# The product-state assumption behind the Kraus form: solution key

**Problem.** A system $S$ and an environment $E$, both of finite dimension, evolve under a joint unitary $U$. (a) Derive the operator-sum form and its unitary freedom, and identify the step that needs an initial product state. (b) Drop that assumption. (c) Find the correction for two transmons under a partial iSWAP when the reset of the second is incomplete. (d) Decide whether an operator sum survives. (e) Evaluate the correction.

## (a) Where the assumption enters

Assume the initial state $\rho\otimes|e_0\rangle\langle e_0|$, with the same normalised $|e_0\rangle$ for every $\rho$. Tracing over an orthonormal basis $|k\rangle$ of $E$ gives

$$\rho'=\sum_k\langle k|U\,\big(\rho\otimes|e_0\rangle\langle e_0|\big)\,U^\dagger|k\rangle=\sum_kK_k\rho K_k^\dagger,\qquad K_k=\langle k|U|e_0\rangle. \tag{1}$$

**The assumption enters at the second equality.** It lets $|e_0\rangle$ be absorbed into $U$, leaving operators on $S$ that are independent of $\rho$. Completeness of the basis and unitarity then give $\sum_kK_k^\dagger K_k=\langle e_0|U^\dagger U|e_0\rangle=\mathbb 1$.

For the unitary freedom, pad two sets $\{K_k\}$ and $\{L_j\}$ with zero operators to a common length $n$. Let column $k$ of a matrix $A$ list the entries of $K_k$, and build $B$ likewise from the $L_j$. The image of $|p\rangle\langle q|$ under (1) has the elements

$$\sum_k(K_k)_{lp}(K_k)^*_{mq}=(AA^\dagger)_{lp,mq}.$$

Density matrices span all operators, so the two maps agree if and only if $AA^\dagger=BB^\dagger$. This equality holds when

$$L_j=\sum_ku_{jk}K_k,\qquad u\ \text{unitary}, \tag{2}$$

because then $B=Au^{T}$. Conversely, $AA^\dagger=BB^\dagger$ gives $\|A^\dagger x\|=\|B^\dagger x\|$ for every vector $x$. Hence $A^\dagger x\mapsto B^\dagger x$ is a well-defined isometry between subspaces of $\mathbb C^n$, and it extends to a unitary $W$. The relation $B^\dagger=WA^\dagger$ is (2) with $u=W^*$.

## (b) Dropping the assumption

For an arbitrary joint state define

$$\rho=\mathrm{Tr}_E\,\rho_{SE},\qquad \Delta=\rho_{SE}-\rho\otimes|e_0\rangle\langle e_0|,$$

so that $\mathrm{Tr}_E\Delta=0$. By linearity,

$$\rho'=\sum_kK_k\rho K_k^\dagger+\mathrm{Tr}_E\big(U\Delta U^\dagger\big). \tag{3}$$

The added term is traceless, since $\mathrm{Tr}\,\Delta=0$. For $U=U_S\otimes U_E$ it equals $U_S(\mathrm{Tr}_E\Delta)U_S^\dagger=0$, so a correction requires an interaction. A mixing (2) leaves the first term unchanged and therefore cannot absorb the second.

## (c) Two transmons with an incomplete reset

**Model.** Treat each transmon as a two-level system, the two being resonant and described in their common rotating frame. Kets list $S$ first and $E$ second, and $|e_0\rangle=|0\rangle$. With $c=\cos\theta$, $s=\sin\theta$ and $0<\theta<\pi/2$, the partial iSWAP leaves $|00\rangle$ and $|11\rangle$ unchanged and acts as

$$U|10\rangle=c|10\rangle+is|01\rangle,\qquad U|01\rangle=c|01\rangle+is|10\rangle.$$

Equation (1) gives

$$K_0=|0\rangle\langle0|+c\,|1\rangle\langle1|,\qquad K_1=is\,|0\rangle\langle1|.$$

This map multiplies the population $\rho_{11}$ by $c^2$ and the coherence $\rho_{10}=\langle1|\rho|0\rangle$ by $c$.

The sequence is gate, reset of $E$, gate, and (3) is applied to the second gate. The reset is modelled as amplitude damping for a time $t$ with an assumed time constant $\tau$. Its Kraus operators on $E$ are

$$R_0=|0\rangle\langle0|+r\,|1\rangle\langle1|,\qquad R_1=\sqrt{1-r^2}\,|0\rangle\langle1|,\qquad r=e^{-t/2\tau}.$$

During the reset the coupling is off, $S$ does not decay, and no relative phase accumulates. A complete reset is the limit $r\to0$.

**State before the second gate.** Start from $\rho_{\rm in}\otimes|0\rangle\langle0|$, where $\rho_{\rm in}$ has excited population $P$ and coherence $z=\langle1|\rho_{\rm in}|0\rangle$. The first gate turns $|10\rangle$ into $c|10\rangle+is|01\rangle$. The operator $R_0$ changes this to the unnormalised vector

$$|\phi\rangle=c|10\rangle+irs|01\rangle,$$

and $R_1$ transfers the lost weight to $|00\rangle$. Thus

$$\rho_{SE}=P|\phi\rangle\langle\phi|+z|\phi\rangle\langle00|+z^*|00\rangle\langle\phi|+\big[1-P(c^2+r^2s^2)\big]|00\rangle\langle00|.$$

The reduced state has $\rho_{11}=c^2P$ and $\rho_{10}=cz$, both independent of $r$. Subtracting $\rho\otimes|0\rangle\langle0|$ leaves $\Delta=rX+r^2Y$, with

$$X=iscP\,|01\rangle\langle10|+isz\,|01\rangle\langle00|+\text{h.c.},$$

$$Y=s^2P\big(|01\rangle\langle01|-|00\rangle\langle00|\big),$$

where h.c. denotes the Hermitian conjugate of both preceding terms.

**The correction.** Apply $U$ and trace over $E$. In the basis $|0\rangle,|1\rangle$ of $S$,

$$\mathrm{Tr}_E(UXU^\dagger)=-s^2\begin{pmatrix}-2c^2P&z^*\\ z&2c^2P\end{pmatrix},\qquad \mathrm{Tr}_E(UYU^\dagger)=s^4P\begin{pmatrix}-1&0\\0&1\end{pmatrix}.$$

Equation (3) becomes

$$\rho'_{11}=\big(c^4-2rs^2c^2+r^2s^4\big)P,\qquad \rho'_{10}=(c^2-rs^2)\,z. \tag{4}$$

As a check, the $|10\rangle$ amplitude of $U|\phi\rangle$ is $c^2-rs^2$, whose square is the bracket in (4). The first correction to the Kraus prediction is therefore

$$\boxed{\delta\rho'_{11}=-2rs^2c^2P,\qquad \delta\rho'_{10}=-rs^2z.}$$

It is linear in the surviving amplitude $r$, whereas the population left in $E$ is quadratic in $r$.

**The role of correlations.** Take $z=0$. The reduced state $\sigma$ of $E$ is then diagonal, with $\sigma_{11}=r^2s^2P$. The uncorrelated state $\rho\otimes\sigma$ would give

$$\rho'_{11}=c^2\rho_{11}+s^2\sigma_{11}=(c^4+r^2s^4)P. \tag{5}$$

This reproduces the quadratic term of (4) and misses the linear one. For $z=0$ the first correction is thus due entirely to the correlation between the transmons.

## (d) Does an operator sum survive?

For general correlated inputs it does not. Keep $z=0$ and apply the phase flip $|0\rangle\langle0|-|1\rangle\langle1|$ to $E$ just before the second gate. Both reduced states are unchanged, but $X\to-X$, so $\rho'_{11}$ rises by $4rs^2c^2P$. For $r,P>0$, no function of $\rho$ and $\sigma$ can give both outputs.

For the fixed sequence of (c), the relation between $\rho_{\rm in}$ and $\rho$ is invertible because $c>0$. The reachable states $\rho$ therefore span all operators, and (4) defines a unique linear, trace-preserving map:

$$\rho'_{11}=b^2\rho_{11},\qquad \rho'_{10}=b\,\rho_{10},\qquad b=c-\frac{rs^2}{c}.$$

If $|b|\le1$, this map has the Kraus operators $|0\rangle\langle0|+b|1\rangle\langle1|$ and $i\sqrt{1-b^2}\,|0\rangle\langle1|$. For $r>0$ we have $b\ne c$, so by (a) they are not a unitary mixture of $K_0$ and $K_1$.

If $|b|>1$, the map sends $|1\rangle\langle1|$ to a matrix with the negative eigenvalue $1-b^2$. An operator sum preserves positivity, so none exists. The actual outputs remain positive, since they are partial traces of the state $U\rho_{SE}U^\dagger$. The input $|1\rangle\langle1|$ is not reachable, because $\rho_{11}=c^2P<1$.

Since $b<1$ and $b+1=(1+c)\,[c-r(1-c)]/c$, an operator sum exists if and only if

$$c\ge\frac{r}{1+r}. \tag{6}$$

## (e) Size of the correction

Take $\theta=\pi/4$, $P=1$, $z=0$ and an assumed $\tau$ of 50 ns, so that the numbers below are those of the model. The Kraus prediction (1) for the second gate is $\rho'_{11}=c^4=1/4$. Equation (4) gives:

| $t$ (ns) | $r$ | $\sigma_{11}$ | Linear term | Quadratic term | $\rho'_{11}$ |
|---|---|---|---|---|---|
| 100 | 0.368 | 0.0677 | −0.184 | 0.0338 | 0.0999 |
| 250 | 0.0821 | 0.00337 | −0.0410 | 0.00168 | 0.211 |
| 500 | 0.00674 | 2.27 × 10⁻⁵ | −0.00337 | 1.13 × 10⁻⁵ | 0.247 |

After 250 ns the second transmon retains an excited population of 0.337 %, yet $\rho'_{11}$ lies 15.7 % below the Kraus prediction. The linear term exceeds the quadratic one in magnitude by the factor $2c^2/(rs^2)$, which is 24.4. At this reset time, (6) allows a modified operator sum for gate angles up to 85.6 degrees, a range that includes $\theta=\pi/4$.

At $\theta=\pi/4$ the relative deviation from the Kraus prediction has magnitude $2r-r^2$, which increases with $r$ on $0\le r\le1$. Keeping it at or below a tolerance $\varepsilon$ requires

$$t\ge-2\tau\ln\big(1-\sqrt{1-\varepsilon}\big).$$

The uncorrelated estimate (5) has the relative deviation $r^2$ and would require $t\ge\tau\ln(1/\varepsilon)$. For a tolerance of 0.01, that estimate gives 230 ns. With the correlation included the reset must last 530 ns, more than twice as long.

At long times the curve that includes the correlation falls only half as steeply as the uncorrelated one, because it follows $2e^{-t/2\tau}$ rather than $e^{-t/\tau}$. Both show, on a logarithmic scale, the magnitude of the relative deviation of $\rho'_{11}$ from the Kraus prediction against the reset time, for $\theta=\pi/4$, $P=1$, $z=0$ and $\tau$ = 50 ns. They cross the tolerance of 0.01 at the two reset times just found.

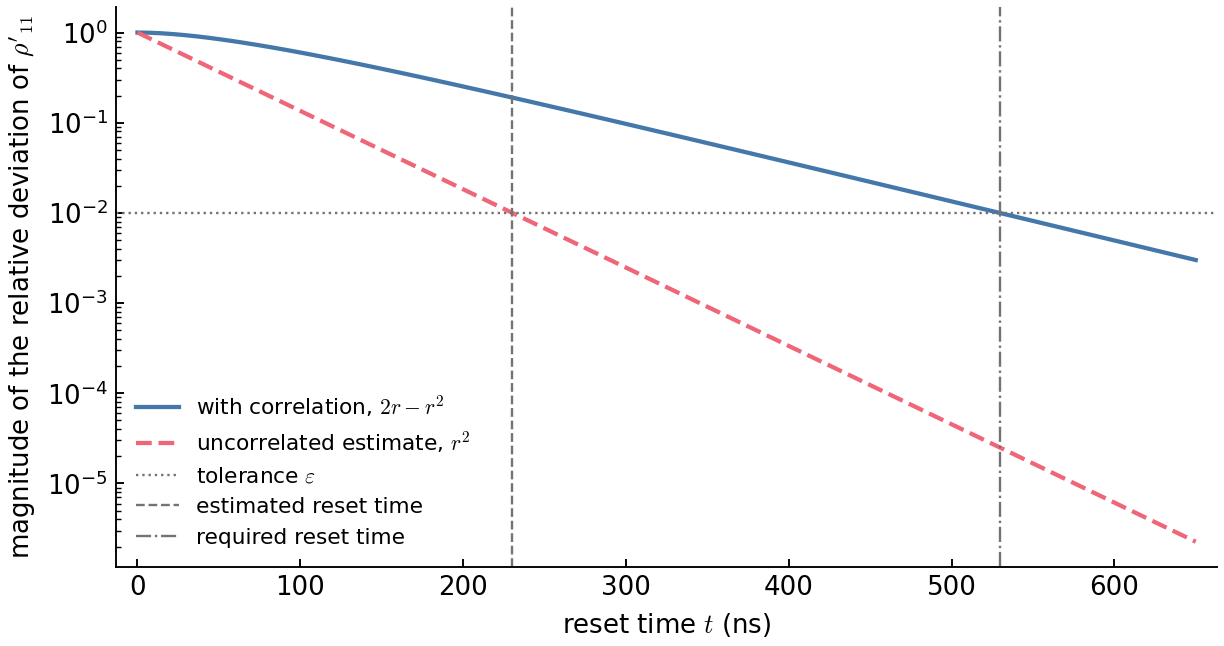

